# How deposition in a spherical void responds to process and geometry

## Question

Silicon grows from Si₂H₆ in one void of an inverse-opal template. The model void is a sphere of assumed radius $R$ = 250 nm with one planar circular window of assumed radius $a$ = 50 nm. The assumed sticking probability is $s$ = 0.01. The window faces a Maxwellian reservoir at $T$ = 750 K and $p$ = 1 Pa, with molecular mass $m$ = 62.2 amu.

Predict how step coverage and deposition rate respond to doubling $p$, doubling $s$, halving $a$, doubling both $R$ and $a$, or opening a second window.

## Premises and result

Transport is steady and collisionless, at fixed geometry and without surface diffusion. A molecule striking the wall either deposits two Si atoms, with constant probability $s$, or is re-emitted with a cosine distribution. The reservoir supplies the flux $F_0=p/\sqrt{2\pi m k_BT}$.

The window removes the smaller spherical cap, whose fraction of the sphere's **surface area** is

$$f=\tfrac12\left(1-\sqrt{1-a^2/R^2}\right),$$

which tends to $a^2/4R^2$ for a narrow window.

A chord of length $d$ meets both wall normals at $\cos\theta=d/2R$. The fraction of diffuse emission that reaches an element $dA$ is therefore

$$\frac{\cos^2\theta}{\pi d^2}\,dA=\frac{dA}{4\pi R^2},$$

independent of both positions. Rays entering the window have the intensity they would have if the missing cap emitted $F_0$ diffusely, so each wall point receives $fF_0$ directly. Re-emission is spread evenly too. The wall flux $F$ is thus uniform, however narrow the window:

$$F=fF_0+(1-f)(1-s)F\quad\Rightarrow\quad F=\frac{fF_0}{f+s(1-f)}.$$

Define the step coverage $\eta$ as the wall deposition rate $J$, in Si atoms per area and time, divided by that on an open flat surface with the same $s$:

$$\eta=\frac{F}{F_0}=\frac{1}{1+D},\qquad D=\frac{s(1-f)}{f},\qquad J=2s\eta F_0.$$

The model's baseline is $f$ = 0.0101, $D$ = 0.980, $\eta$ = 0.505 and $J$ = 1.23 × 10¹⁶ cm⁻² s⁻¹.

## Prediction by reasoning

Multiplying $D$ by $k$ multiplies $\eta$ by $(1+D)/(1+kD)$. Since $D\approx1$, this is about $2/(1+k)$.

1. **Double the pressure.** $D$ is unchanged, so coverage stays and the rate doubles.
2. **Double the sticking probability.** The wall depletes the void more strongly: $k=2$. Coverage falls to about 2/3 of its baseline, while the rate rises by a factor of about 4/3.
3. **Halve the window radius.** The supply drops to about a quarter: $k\approx4$. Coverage and rate fall to about 2/5 of baseline.
4. **Double both radii.** $f$ depends on $a/R$ alone, so neither quantity changes.
5. **Open a second, equal window.** If it faces the same reservoir and the caps do not overlap, their fractions add: $k\approx1/2$. Coverage and rate rise by a factor of about 4/3.

## Calculation

The full formulas give the following values, with subscript b marking the baseline.

| Change | $\eta$ | $\eta/\eta_b$ | $J/J_b$ | Predicted $J/J_b$ |
|---|---|---|---|---|
| Double $p$ | 0.505 | 1 | 2 | 2 |
| Double $s$ | 0.338 | 0.669 | 1.34 | 4/3 |
| Halve $a$ | 0.201 | 0.398 | 0.398 | 2/5 |
| Double $R$ and $a$ | 0.505 | 1 | 1 | 1 |
| Second window | 0.673 | 1.33 | 1.33 | 4/3 |

Each prediction holds within 1 %.

Sticking trades coverage against rate:

$$\frac{\partial\ln\eta}{\partial\ln s}=-(1-\eta),\qquad\frac{\partial\ln J}{\partial\ln s}=\eta.$$

The rate therefore rises with $s$ up to $2fF_0$ at $s=1$, where each entering molecule reacts at its first impact. That ceiling is 2.00 times the baseline rate, and coverage there has fallen to $f$.

How much coverage does a higher rate cost as $s$ grows? The plot shows $\eta$ and the rate relative to its ceiling, $J/(2fF_0)$, against $s$ on logarithmic axes, with the window fixed at $f$ = 0.0101. For $s\ll f$ the rate grows in proportion to $s$ at almost full coverage, whereas for $s\gg f$ it saturates and coverage falls roughly as $f/s$; the curves cross at $s=f$, very near the baseline $s$ = 0.01.

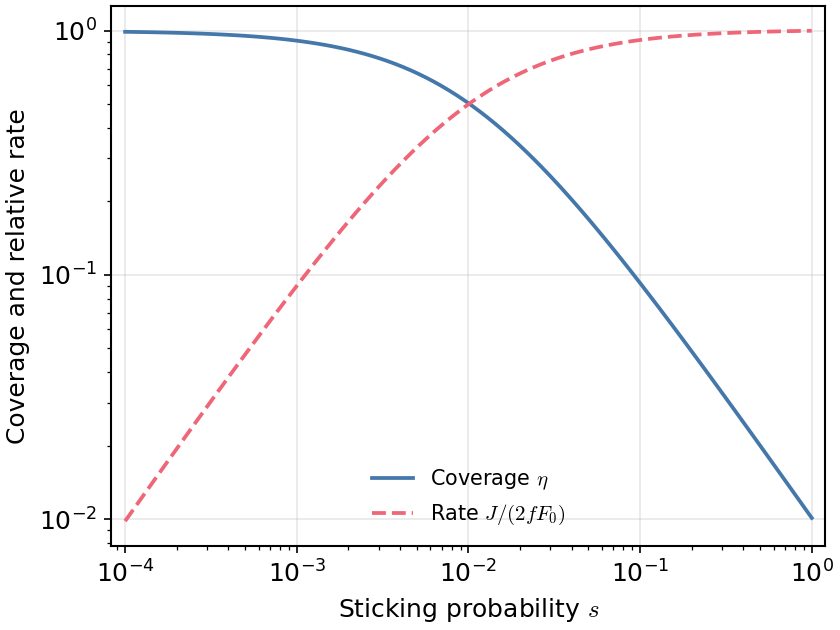

